# The order of $3\sigma_g$ and $1\pi_u$ under s–p mixing

## 1. Premises and conventions

I fix the two identical nuclei of a diatomic molecule, A and B, on the $z$ axis at $z=-R/2$ and $z=+R/2$, so that the origin is the centre of inversion. I call the level order *inverted* when $3\sigma_g$ lies above $1\pi_u$ and *normal* when it lies below. I derive the condition for the inverted order from five premises.

**P1. One-electron model.** Every electron moves under the same real, Hermitian, spin-independent operator $h$. An orbital energy is an eigenvalue of $h$, and "above" refers to these eigenvalues. The operator commutes with rotations about the axis, with reflections in planes that contain the axis, and with inversion.

**P2. Orthonormal basis.** Each atom contributes one 2s and three 2p functions. I take these eight real functions to be orthonormal, between the atoms as well as on each atom, and to transform under the symmetry operations like the atomic orbitals of the same names. The 1s cores are left out of the basis but keep the labels $1\sigma_g$ and $1\sigma_u$. The valence $\sigma$ levels are therefore $2\sigma_g$, $3\sigma_g$ and $2\sigma_u$, $3\sigma_u$, numbered by rising energy within each symmetry.

**P3. Phases.** The functions $s_A$ and $s_B$ have the same sign. The transverse p functions $x_A$, $x_B$ have their positive lobes along $+x$, and $y_A$, $y_B$ have theirs along $+y$. For the axial functions I choose $p_A=+p_z$ on A and $p_B=-p_z$ on B, so that each positive lobe points at the other atom.

**P4. One-centre elements.** The diagonal element of $h$ is $\varepsilon_s$ for an s function and $\varepsilon_p$ for each p function, axial or transverse. Elements between different functions on the same atom are zero. The s–p separation is

$$\Delta=\varepsilon_p-\varepsilon_s>0 .$$

**P5. Two-centre elements.** I define the four couplings

$$b_{ss}=\langle s_A|h|s_B\rangle,\qquad b_\sigma=\langle p_A|h|p_B\rangle,$$

$$b_\pi=\langle x_A|h|x_B\rangle,\qquad V=\langle s_A|h|p_B\rangle .$$

With the phases of P3 I take $b_{ss}$, $b_\sigma$ and $b_\pi$ to be negative, so that each equals minus its modulus. The s–p coupling $V$ is nonzero and may have either sign.

## 2. Reducing the matrix by symmetry

Let $M$ be a reflection that commutes with $h$, and let $\phi$ and $\chi$ be functions with $M\phi=\phi$ and $M\chi=-\chi$. Since $M$ is unitary,

$$\langle\phi|h|\chi\rangle=\langle M\phi|h|M\chi\rangle=-\langle\phi|h|\chi\rangle ,$$

and the element vanishes. The reflection $x\to-x$ changes the signs of $x_A$ and $x_B$ and leaves the other six functions unchanged, so this pair couples to none of the six. The reflection $y\to-y$ separates $y_A$ and $y_B$ in the same way. A quarter turn about the axis carries the $x$ pair into the $y$ pair, so the two pairs have the same matrix. The $8\times8$ problem has split into two identical $2\times2$ problems of $\pi$ type and one $4\times4$ problem of $\sigma$ type.

Next I work out the action of inversion. An atomic $p_z$ orbital on A has the form $(z+R/2)\,g(r_A)$, where $r_A$ is the distance from A and $g$ is a radial function. Replacing $\mathbf r$ by $-\mathbf r$ turns $r_A$ into $r_B$ and the orbital into $-(z-R/2)\,g(r_B)$, which is $p_B$ by P3. The same replacement turns $x\,g(r_A)$ into $-x\,g(r_B)$. Inversion therefore acts as

$$s_A\leftrightarrow s_B,\qquad p_A\leftrightarrow p_B,\qquad x_A\leftrightarrow-x_B,\qquad y_A\leftrightarrow-y_B . \tag{1}$$

### The π levels

In the basis $(x_A,x_B)$ the matrix has $\varepsilon_p$ on the diagonal and $b_\pi$ off it. Its eigenvectors are $(x_A\pm x_B)/\sqrt2$, with eigenvalues $\varepsilon_p\pm b_\pi$. By (1) the sum is odd under inversion (label $u$) and the difference is even (label $g$). Hence

$$E_\pi\equiv E(1\pi_u)=\varepsilon_p-|b_\pi|,\qquad E(1\pi_g)=\varepsilon_p+|b_\pi| . \tag{2}$$

Each level is doubly degenerate, because the $y$ pair repeats the $x$ pair. Neither energy contains $V$ or $\varepsilon_s$, so I can use $E_\pi$ as a fixed mark against which the s–p mixing moves the $\sigma$ levels.

### The σ levels

Applying inversion to both functions in the definition of $V$ gives $\langle s_B|h|p_A\rangle=V$. In the ordered basis $(s_A,p_A,s_B,p_B)$ the matrix is then

$$H_\sigma=\begin{pmatrix}H_0&T\\T&H_0\end{pmatrix},\qquad H_0=\begin{pmatrix}\varepsilon_s&0\\0&\varepsilon_p\end{pmatrix},\qquad T=\begin{pmatrix}b_{ss}&V\\V&b_\sigma\end{pmatrix}.$$

For any two-component column $\mathbf c$, block multiplication gives

$$H_\sigma\begin{pmatrix}\mathbf c\\ \pm\mathbf c\end{pmatrix}=\begin{pmatrix}(H_0\pm T)\,\mathbf c\\ \pm(H_0\pm T)\,\mathbf c\end{pmatrix}.$$

By (1) the upper sign describes even functions and the lower sign odd ones. In the even basis $(s_A+s_B)/\sqrt2$, $(p_A+p_B)/\sqrt2$ the matrix is thus $H_0+T$:

$$H_g=\begin{pmatrix}\varepsilon_s-|b_{ss}|&V\\V&\varepsilon_p-|b_\sigma|\end{pmatrix}. \tag{3}$$

In the odd basis $(s_A-s_B)/\sqrt2$, $(p_A-p_B)/\sqrt2$ it is $H_0-T$:

$$H_u=\begin{pmatrix}\varepsilon_s+|b_{ss}|&-V\\-V&\varepsilon_p+|b_\sigma|\end{pmatrix}. \tag{4}$$

The lower eigenvalue of (3) is $2\sigma_g$ and the upper one is $3\sigma_g$. My question has become a comparison of the upper eigenvalue of (3) with the number $E_\pi$ of (2).

## 3. The two $\sigma_g$ roots

I name the diagonal elements of (3), which are the unmixed $\sigma_g$ levels,

$$E_s=\varepsilon_s-|b_{ss}|,\qquad E_p=\varepsilon_p-|b_\sigma| ,$$

and I introduce the three differences among $E_s$, $E_p$ and $E_\pi$:

$$\begin{aligned}D&=E_p-E_s=\Delta+|b_{ss}|-|b_\sigma|,\\ d&=E_\pi-E_p=|b_\sigma|-|b_\pi|,\\ G&=E_\pi-E_s=\Delta+|b_{ss}|-|b_\pi|=D+d .\end{aligned} \tag{5}$$

Here $D$ separates the two levels that mix, $d$ is the height of $1\pi_u$ over the unmixed p level, and $G$ is its height over the unmixed s level. I have not yet fixed the sign of any of them.

The characteristic polynomial of (3) is

$$f(E)=(E-E_s)(E-E_p)-V^2=(E-E_-)(E-E_+), \tag{6}$$

and the quadratic formula gives its roots,

$$E_\pm=\tfrac12(E_s+E_p)\pm\tfrac12\sqrt{D^2+4|V|^2}.$$

They depend on $V$ through $V^2$, so the sign of $V$ has no effect on the level order. I define the rise of $3\sigma_g$ as $\delta=E_+-E_p$. Because $\tfrac12(E_s+E_p)=E_p-\tfrac12D$,

$$\delta=\tfrac12\left(\sqrt{D^2+4|V|^2}-D\right). \tag{7}$$

The sum of the roots equals the trace $E_s+E_p$, so the lower root falls by the amount by which the upper one rises:

$$E_+=E_p+\delta,\qquad E_-=E_s-\delta . \tag{8}$$

Inserting $E_+-E_p=\delta$ and $E_+-E_s=D+\delta$ into $f(E_+)=0$ gives a relation free of square roots,

$$\delta\,(D+\delta)=V^2 . \tag{9}$$

For $V\neq0$ the square root in (7) exceeds $|D|$, so both $\delta$ and $D+\delta$ are positive. By (8) these are the distances of $E_+$ above $E_p$ and $E_s$, and also the distances of $E_-$ below $E_s$ and $E_p$. The roots therefore enclose both unmixed levels:

$$E_-<\min(E_s,E_p),\qquad E_+>\max(E_s,E_p). \tag{10}$$

## 4. The criterion

I evaluate both forms of (6) at $E=E_\pi$. By (5) the first form gives $Gd-V^2$, so

$$dG-V^2=(E_\pi-E_-)(E_\pi-E_+). \tag{11}$$

To read the sign of $E_\pi-E_+$ from this product I need the sign of the other factor. I therefore add the condition that $1\pi_u$ lies above at least one unmixed $\sigma_g$ level:

$$d>0\quad\text{or}\quad G>0 . \tag{12}$$

Under (12), $E_\pi>\min(E_s,E_p)$, and (10) then gives $E_\pi>E_-$. By (8) this positive factor is $E_\pi-E_-=G+\delta$. Dividing (11) by it, I obtain the signed gap between the two levels:

$$\Gamma\equiv E(3\sigma_g)-E(1\pi_u)=\delta-d=\frac{V^2-dG}{G+\delta}. \tag{13}$$

The denominator is positive, so $\Gamma$ has the sign of $V^2-dG$. This proves both directions of the following statement.

**Result.** Under P1–P5 and condition (12), $3\sigma_g$ lies above $1\pi_u$ if and only if

$$\boxed{\,V^2>\bigl(|b_\sigma|-|b_\pi|\bigr)\bigl(\Delta+|b_{ss}|-|b_\pi|\bigr)\,} \tag{14}$$

The two levels coincide when the two sides are equal, and the order is normal when the inequality is reversed.

I now go through the possible signs of $d$ and $G$.

- If both are positive, the unmixed order is normal and the inversion has a threshold. It requires $|V|>V_c$, where $V_c=\sqrt{dG}$ is the geometric mean of the heights of $1\pi_u$ over the two unmixed levels.
- If one is positive and the other is zero or negative, the right side of (14) is not positive and every nonzero $V$ satisfies it. This agrees with (10): one unmixed level already lies at or above $E_\pi$, and $E_+$ is higher still.
- If neither is positive, (12) fails. By (10) the order is then inverted for every nonzero $V$, whereas (14) is false for $0<V^2\le dG$. Condition (12) thus cannot be dropped from the statement.

From here on I assume $|b_\sigma|>|b_\pi|$. Then $d>0$, and (12) holds for every $\Delta$.

## 5. Weak mixing

In this section I also assume $D>0$, so that the unmixed p level lies above the unmixed s level. I can then take $D$ out of the square root in (7):

$$\delta=\frac D2\left(\sqrt{1+t}-1\right),\qquad t=\frac{4|V|^2}{D^2}.$$

The binomial series $\sqrt{1+t}=1+\tfrac12t-\tfrac18t^2+\dots$ converges for $t<1$, that is for $2|V|<D$. It gives

$$\delta=\frac{V^2}{D}-\frac{V^4}{D^3}+\dots$$

The leading term is the weak-mixing rise of $3\sigma_g$,

$$\delta_2=\frac{V^2}{D}=\frac{V^2}{\Delta+|b_{ss}|-|b_\sigma|}. \tag{15}$$

I can bound its error without the series. Dividing (9) by $D$ gives $\delta_2=\delta+\delta^2/D$, so $\delta_2$ exceeds $\delta$. Using $\delta<\delta_2$ in the term $\delta^2/D$, I find

$$0<\delta_2-\delta=\frac{\delta^2}{D}<\frac{V^4}{D^3}. \tag{16}$$

The error is therefore less than the fraction $V^2/D^2$ of $\delta_2$, for every $D>0$.

The denominator of (15) contains $|b_\sigma|$, while the last bracket of (14) contains $|b_\pi|$, and I can trace the difference through (9). The order is inverted when $\delta>d$. For positive $\delta$ and $D$ the product $\delta(D+\delta)$ increases with $\delta$, so $\delta>d$ is equivalent to

$$V^2=\delta(D+\delta)>d(D+d)=dG ,$$

which is (14) again. Putting $\delta_2$ in place of $\delta$ would instead give the condition $V^2>dD$, whose right side is smaller by $d^2$. In the window

$$dD<V^2<dD+d^2$$

the weak-mixing formula predicts an inversion although the order is normal. I therefore use (14) to decide the order, and (15) with the bound (16) to estimate the rise.

## 6. Dependence on the s–p separation

### The s weight of $3\sigma_g$

Let $(c_s,c_p)$ be the normalised eigenvector of (3) that belongs to $E_+$. The second row of the eigenvalue equation reads $Vc_s+(E_p-E_+)c_p=0$, so $c_s/c_p=\delta/V$. The basis is orthonormal, so the s weight of the orbital is $w=c_s^2$. With (9),

$$w=\frac{\delta^2}{\delta^2+V^2}=\frac{\delta}{D+2\delta}. \tag{17}$$

At fixed $V$ the first form increases with $\delta$. The condition $\delta>d$ is therefore equivalent to

$$w>w_c=\frac{d^2}{d^2+V^2}, \tag{18}$$

which states the criterion as a least s weight that $3\sigma_g$ must exceed.

### Growing Δ at fixed couplings

I now vary $\Delta$ and hold $b_{ss}$, $b_\sigma$, $b_\pi$ and $V$ fixed. By (5), $d$ stays constant and $\partial D/\partial\Delta=1$. Differentiating (9) gives

$$(D+2\delta)\,\frac{\partial\delta}{\partial\Delta}+\delta=0 .$$

Since $\Gamma=\delta-d$, comparison with (17) yields

$$\frac{\partial\Gamma}{\partial\Delta}=-\frac{\delta}{D+2\delta}=-w<0 . \tag{19}$$

The gap thus decreases strictly as $\Delta$ grows, at a rate equal to the s weight of $3\sigma_g$. For large $\Delta$ the separation $D$ is positive, and $0<\delta<V^2/D$ forces $\delta$ to zero. Hence $\Gamma$ approaches the negative value $-d$ from above.

A strictly decreasing function has at most one zero. I locate it by making the two sides of (14) equal and solving for $\Delta$:

$$\Delta_c=\frac{V^2}{|b_\sigma|-|b_\pi|}+|b_\pi|-|b_{ss}| . \tag{20}$$

The order is inverted for $\Delta<\Delta_c$ and normal for $\Delta>\Delta_c$. Because P4 requires $\Delta>0$, an inverted range exists if and only if $\Delta_c>0$, that is, if $V^2>d\,(|b_{ss}|-|b_\pi|)$. At $\Delta_c$ the levels cross without repelling each other, since Section 2 showed that no element of $h$ connects a $\sigma$ function with a $\pi$ function. The weak-mixing condition $\delta_2=d$ would put the crossing at $V^2/d+|b_\sigma|-|b_{ss}|=\Delta_c+d$, too high by $d$.

### A row of molecules

I model a row of homonuclear molecules as a sequence in which $\Delta$ increases from member to member. If the couplings are the same for all members, (19) and (20) show that a sequence starting below $\Delta_c$ reverts to the normal order when $\Delta$ passes $\Delta_c$, and keeps that order afterwards.

To let the couplings change as well, I multiply all four by a common positive factor $\lambda$ that differs from member to member. Then $V^2/d$ and $|b_\pi|-|b_{ss}|$ are both multiplied by $\lambda$, and so is the threshold (20). With $\Delta_c$ denoting the threshold at $\lambda=1$, the inverted order requires

$$\frac{\Delta}{\lambda}<\Delta_c . \tag{21}$$

In such a sequence the order reverts when $\Delta/\lambda$ rises through $\Delta_c$. If $\Delta$ and the couplings grow in the same proportion, the order does not change.

## 7. Numerical illustration: a model of F₂

I take a model of F₂ with seven valence electrons per atom and an s–p separation above 20 eV. Its parameters are all assumed round values: $\Delta$ = 22 eV, $|b_{ss}|$ = 2.5 eV, $|b_\sigma|$ = 4 eV, $|b_\pi|$ = 1.5 eV and $|V|$ = 4 eV. Every number below belongs to this model and is no measured property of the molecule. I put the zero of energy at $\varepsilon_p$.

**The criterion.** From (5) I get $d$ = 2.50 eV, $G$ = 23 eV and $D$ = 20.5 eV. All three are positive, so (12) holds and Section 5 applies. The left side of (14) is $V^2$ = 16 eV², and the right side is $dG$ = 57.5 eV². The left side is the smaller, so the order is normal. An inversion would need $|V|$ to exceed $V_c$ = 7.58 eV, which is 1.90 times the assumed coupling.

**The rise.** Equation (7) gives $\delta$ = 0.753 eV. Since $2|V|<D$, the series of Section 5 converges, and its leading term (15) is $\delta_2$ = 0.780 eV. The excess of 0.0276 eV lies below the bound (16), which is 0.0297 eV. By (17) the s weight of $3\sigma_g$ is 3.42 %, short of the 28.1 % that (18) demands for an inversion.

**The levels.** The $\sigma_g$ energies follow from (8) and the $\pi$ energies from (2). For the $\sigma_u$ energies I repeat the steps of Section 3 on the matrix (4), whose diagonal elements differ by $D_u=\Delta+|b_\sigma|-|b_{ss}|$. Its roots are $\varepsilon_s+|b_{ss}|-\delta_u$ and $\varepsilon_p+|b_\sigma|+\delta_u$, where $\delta_u$ is (7) with $D_u$ in place of $D$. I fill the levels from below with the fourteen valence electrons, two to an orbital as the Pauli principle allows.

| Level | Orbitals | Energy (eV) | Electrons |
|---|---|---|---|
| $3\sigma_u$ | 1 | 4.66 | 0 |
| $1\pi_g$ | 2 | 1.50 | 4 |
| $1\pi_u$ | 2 | -1.50 | 4 |
| $3\sigma_g$ | 1 | -3.25 | 2 |
| $2\sigma_u$ | 1 | -20.16 | 2 |
| $2\sigma_g$ | 1 | -25.25 | 2 |

Equation (13) gives $\Gamma$ = -1.75 eV, in agreement with the difference of the $3\sigma_g$ and $1\pi_u$ entries.

**The range of Δ.** With these couplings (20) places the crossing at $\Delta_c$ = 5.40 eV, below 20 eV. At $\Delta$ = 20 eV, equations (7) and (13) give $\Gamma$ = -1.67 eV, and by (19) the gap decreases from there towards $-d$ as $\Delta$ grows. For every $\Delta$ above 20 eV the model therefore has $3\sigma_g$ below $1\pi_u$, by more than 1.67 eV and less than 2.50 eV.

How far would $\Delta$ have to fall to invert the order, and would the weak-mixing formula find that point? I plot the exact gap $\Gamma=\delta-d$ and its estimate $\delta_2-d$ against $\Delta$, holding $|b_{ss}|$ = 2.5 eV, $|b_\sigma|$ = 4 eV, $|b_\pi|$ = 1.5 eV and $|V|$ = 4 eV fixed. Above 20 eV the two curves nearly coincide as they descend towards $-d$, but they part at small $\Delta$: the exact gap turns positive only below $\Delta_c$ = 5.40 eV, whereas the estimate already does so below $\Delta_c+d$ = 7.90 eV.

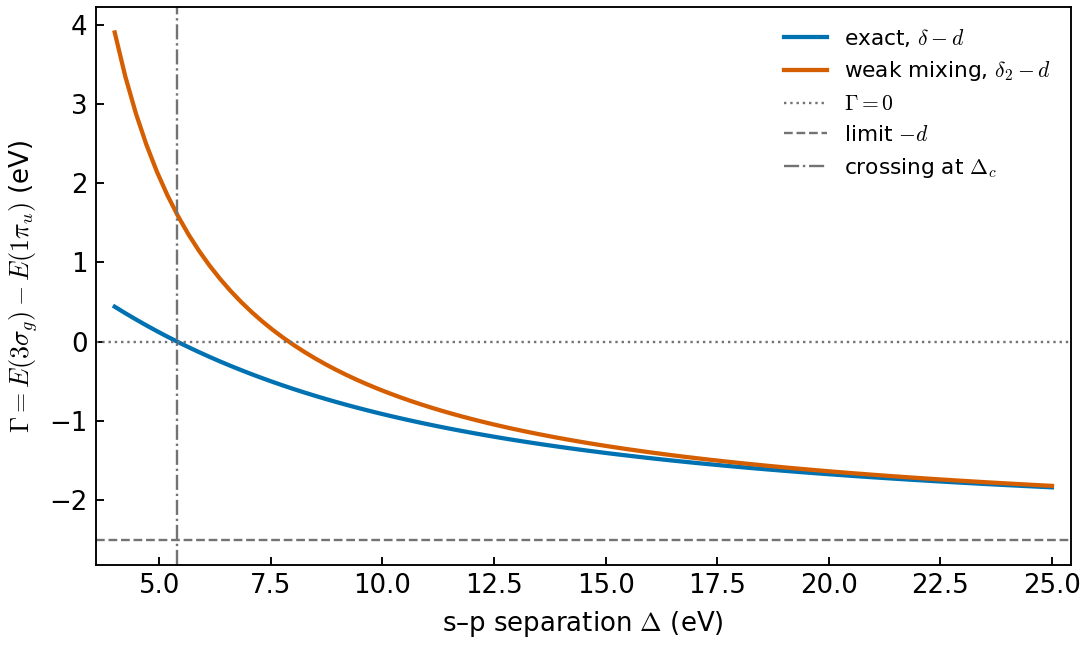

